\section*{Nitrogen at the surface of a bombarded titanium target}

A titanium target is eroded by a beam of $\mathrm{Ar^+}$ and $\mathrm{N_2^+}$ ions. The nitrogen is implanted at some depth, and the receding surface later reaches it. In the steady state the surface holds
\begin{equation}
r_s=\frac{2f}{Y_m}
\end{equation}
nitrogen atoms per titanium atom, whatever the depth profile of the implantation. Here $f$ is the number fraction of $\mathrm{N_2^+}$ among the ions, and $Y_m$ is the number of titanium atoms sputtered per incident ion, averaged over both kinds of ion at the steady surface composition. A model with two layers shows how the profile drops out.

\section*{Premises and conventions}

Let $J$ be the total ion flux, in ions per area and time. The premises are:
\begin{enumerate}
\item Each $\mathrm{N_2^+}$ ion delivers two nitrogen atoms, and both stop in the target. No nitrogen enters in any other way.
\item No reaction or diffusion moves nitrogen relative to the titanium or releases it. Nitrogen leaves by sputtering alone.
\item Sputtering removes nitrogen and titanium in the ratio in which they are present at the surface.
\item $J$, $f$, $Y_m$ and the implantation profile are constant in time. The target is flat, and nitrogen-free titanium lies below the implanted zone.
\end{enumerate}

Depth is counted in titanium atoms per area between the surface and the plane considered. Swelling of the target by nitrogen changes distances in nanometres but leaves this count unchanged. The composition is described by $r$, the number of nitrogen atoms per titanium atom.

\section*{The two-layer model}

Divide the implanted zone into two layers, each holding $M$ titanium atoms per area. Layer 1 is at the surface and layer 2 lies beneath it. Of the implanted nitrogen atoms, a fraction $p_1$ stops in layer 1 and a fraction $p_2$ in layer 2, with
\begin{equation}
p_1+p_2=1 .
\end{equation}
A single layer would have $p_1=1$ and no profile to vary, so two is the smallest number of layers that can test independence of the profile.

The layers move with the surface. During a time $dt$, sputtering removes $JY_m\,dt$ titanium atoms per area from layer 1. To keep $M$ fixed, the same number passes from layer 2 into layer 1, and the same number passes from the bulk into layer 2. The model takes each layer as uniform, so material leaving a layer carries that layer's ratio, $r_1$ or $r_2$. Material from the bulk carries no nitrogen. The nitrogen balances are
\begin{equation}
M\frac{dr_1}{dt}=JY_m(r_2-r_1)+2fJp_1,
\end{equation}
\begin{equation}
M\frac{dr_2}{dt}=-JY_m r_2+2fJp_2 .
\end{equation}

\subsection*{Steady state}

Set both time derivatives to zero and divide by $JY_m$. In matrix form,
\begin{equation}
\begin{pmatrix}1&-1\\0&1\end{pmatrix}
\begin{pmatrix}r_1\\r_2\end{pmatrix}
=\frac{2f}{Y_m}\begin{pmatrix}p_1\\p_2\end{pmatrix}.
\end{equation}
The second row gives $r_2$. Inserting it in the first row gives $r_1$:
\begin{equation}
r_2=\frac{2f}{Y_m}\,p_2,\qquad
r_1=\frac{2f}{Y_m}(p_1+p_2)=\frac{2f}{Y_m}.
\end{equation}

The profile controls the buried ratio $r_2$ but not the surface ratio $r_1$. Nitrogen that stops in layer 2 is carried into layer 1 as the surface recedes. There it joins the nitrogen implanted directly into layer 1, and the two shares add up to the whole supply. The layer content $M$ and the flux $J$ cancel as well.

\subsection*{Approach to the steady state}

Start from pure titanium and measure time by the number of layer contents eroded,
\begin{equation}
\theta=\frac{JY_m t}{M}.
\end{equation}
The solution of the two balances with $r_1=r_2=0$ at $\theta=0$ is
\begin{equation}
r_2=\frac{2f}{Y_m}\,p_2\left(1-e^{-\theta}\right),
\end{equation}
\begin{equation}
r_1=\frac{2f}{Y_m}\left[1-e^{-\theta}(1+p_2\theta)\right].
\end{equation}
The surface falls short of its final ratio by the relative amount $e^{-\theta}(1+p_2\theta)$. At any given $\theta>0$ this shortfall grows with $p_2$. A deeper profile therefore delays the steady state without changing the surface ratio reached there.

\section*{Numbers for the model}

Take $f=0.1$ and an ion current density of 10 A/m$^2$, with all ions singly charged. The flux is the current density divided by the elementary charge, $J=62.4$ ions per nm$^2$ and second. The model parameters are an assumed titanium yield $Y_m=0.5$ and an assumed layer content $M=100$ titanium atoms per nm$^2$. The results below belong to this model system.

The surface ratio is
\begin{equation}
r_s=\frac{2\times 0.1}{0.5}=0.400.
\end{equation}
As a check, nitrogen arrives at the rate $2fJ=12.5$ atoms per nm$^2$ and second. Titanium leaves at the rate $JY_m=31.2$ atoms per nm$^2$ and second. The quotient of the two rates is $r_s$.

Now compare two assumed profiles, a shallow one with $p_2=0.2$ and a deep one with $p_2=0.7$. The last two rows of the table give the erosion and the time after which $r_1$ is short of its final value by a fraction 0.01.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Shallow profile & Deep profile\\
\hline
$p_1$ & 0.800 & 0.300\\
$p_2$ & 0.2 & 0.7\\
Steady $r_2$ & 0.0800 & 0.280\\
Steady $r_1$ & 0.400 & 0.400\\
Eroded layer contents $\theta$ & 5.33 & 6.29\\
Time in s & 17.1 & 20.2\\
\hline
\end{tabular}
\end{center}

The two columns agree in the steady $r_1$ and differ in the steady $r_2$ and in the time needed.

How does the implantation profile affect the approach to the steady state and the ratios reached there? The figure shows $r_1$ and $r_2$ in the two-layer model against $\theta$, starting from pure titanium, for the shallow profile ($p_2=0.2$) and the deep one ($p_2=0.7$), with $f=0.1$ and $Y_m=0.5$ held fixed. The surface ratio $r_1$ rises more slowly for the deep profile but approaches the same value $r_s=0.400$, whereas the buried ratio $r_2$ levels off at a different value for each profile.

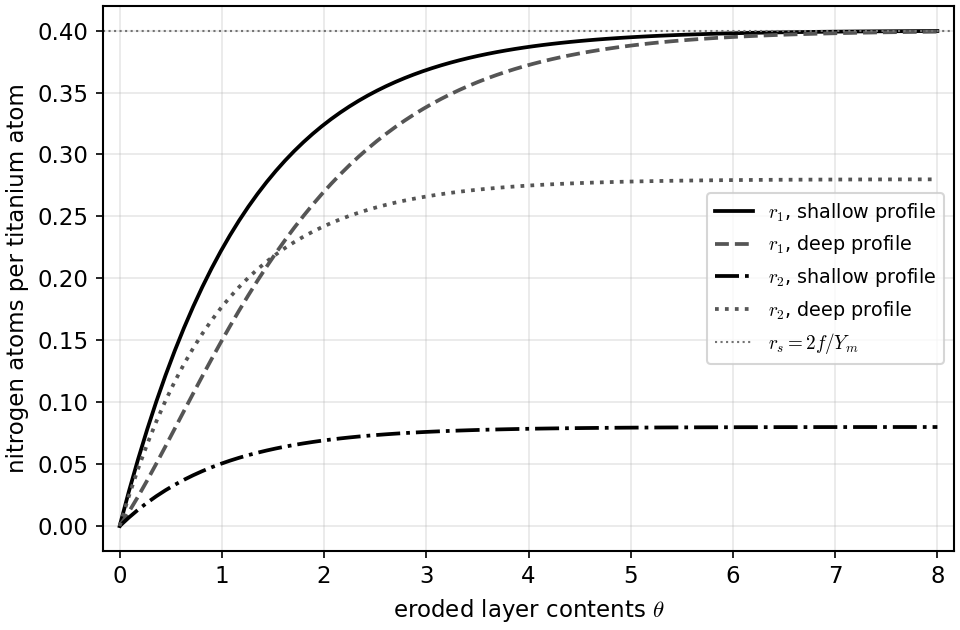

\section*{Comparison with the general statement}

\subsection*{Any number of layers}

With $n$ layers, the steady balance of layer $k$ is
\begin{equation}
r_k-r_{k+1}=\frac{2f}{Y_m}\,p_k,\qquad r_{n+1}=0 .
\end{equation}
Adding these equations from layer $k$ down to layer $n$ gives
\begin{equation}
r_k=\frac{2f}{Y_m}\sum_{i=k}^{n}p_i .
\end{equation}
For $k=1$ the sum is 1, and the surface ratio is again $2f/Y_m$.

\subsection*{A continuous profile}

Let $m$ be the depth in titanium atoms per area, and let $p(m)\,dm$ be the fraction of nitrogen atoms that stop between $m$ and $m+dm$. The integral of $p$ over all depths is 1. Seen from the surface, titanium moves towards smaller $m$ at the rate $JY_m$ and takes its nitrogen along. Hence
\begin{equation}
\frac{\partial r}{\partial t}=JY_m\frac{\partial r}{\partial m}+2fJ\,p(m).
\end{equation}
In the steady state the left side is zero. Integration from $m$ to the nitrogen-free bulk gives
\begin{equation}
r(m)=\frac{2f}{Y_m}\int_m^\infty p(m')\,dm',
\qquad r(0)=\frac{2f}{Y_m}.
\end{equation}
This is the general statement. The ratio at depth $m$ counts the share of nitrogen that stops deeper than $m$, and at the surface that share is the whole.

The two-layer steady state is a special case of this formula. Let the fraction $p_1$ stop at the lower face of layer 1, at $m=M$, and the fraction $p_2$ at the lower face of layer 2, at $m=2M$. The integral then gives $r=2f/Y_m$ throughout layer 1 and $r=(2f/Y_m)p_2$ throughout layer 2. These are the values $r_1$ and $r_2$ of the model. Each layer is uniform here without any mixing, so the model's steady state respects the premise of no diffusion.

The transients differ. Without mixing, and starting from pure titanium, the continuous equation gives
\begin{equation}
r(0,t)=\frac{2f}{Y_m}\int_0^{JY_mt}p(m)\,dm .
\end{equation}
A profile confined to the two layers is therefore complete at the surface once both layers have been eroded, at $\theta=2$. In the two-layer model, which keeps the layers uniform during the transient too, the deep profile is still short by a fraction 0.325 at that moment. The times in the table thus belong to uniform layers, whereas the steady surface ratio is common to both descriptions.

\section*{Ion fraction needed for saturation}

Suppose the surface can hold at most $z$ nitrogen atoms per titanium atom. Setting $r_s=z$ gives the ion fraction at which this composition is reached:
\begin{equation}
f_z=\frac{zY_m}{2}.
\end{equation}
The yield in this formula is the one that applies at composition $z$. With an assumed limit $z=1$ and the same assumed yield $Y_m=0.5$, the model gives $f_z=0.250$.

Since $f$ cannot exceed 1, saturation by implantation requires $Y_m\le 2/z$. With a larger titanium yield, even a pure $\mathrm{N_2^+}$ beam leaves the surface below composition $z$.

For $f>f_z$ the supply of $2f$ nitrogen atoms per ion exceeds the $zY_m$ atoms that sputtering can remove from a saturated surface. At $f=0.4$ the excess in the model is 0.300 nitrogen atoms per ion. A steady state then needs another exit for nitrogen, such as release as gas, and the premise that sputtering is the sole exit no longer holds.

\section*{Which yield to insert}

The yield $Y_m$ counts titanium atoms. A total yield $Y_t$ counts the sputtered titanium and nitrogen atoms together. In the steady state the sputtered nitrogen equals the supply, so
\begin{equation}
Y_t=Y_m+2f .
\end{equation}
Dividing the supply by the total yield gives
\begin{equation}
\frac{2f}{Y_t}=\frac{2f}{Y_m+2f}=\frac{r_s}{1+r_s},
\end{equation}
which is the fraction of nitrogen among the titanium and nitrogen atoms at the surface. In the example $Y_t=0.700$. The nitrogen fraction is 0.286, while the ratio of nitrogen to titanium is 0.400. If a total yield is given, the ratio follows from
\begin{equation}
r_s=\frac{2f}{Y_t-2f}.
\end{equation}

\section*{Worked problem: different yields for the two ions}

At the saturated composition $z$, let each $\mathrm{Ar^+}$ ion sputter $Y_A$ titanium atoms and each $\mathrm{N_2^+}$ ion $Y_B$. Find the ion fraction that reaches saturation.

\textbf{Solution.} The average titanium yield per ion is
\begin{equation}
Y_m=(1-f)Y_A+fY_B .
\end{equation}
Inserting this in $2f=zY_m$ and collecting the terms in $f$ gives
\begin{equation}
f_z=\frac{zY_A}{2+z(Y_A-Y_B)} .
\end{equation}
For assumed yields $Y_A=0.6$ and $Y_B=0.4$ and the limit $z=1$, the result is $f_z=0.273$. If $Y_A=Y_B=Y_m$, the formula returns $f_z=zY_m/2$.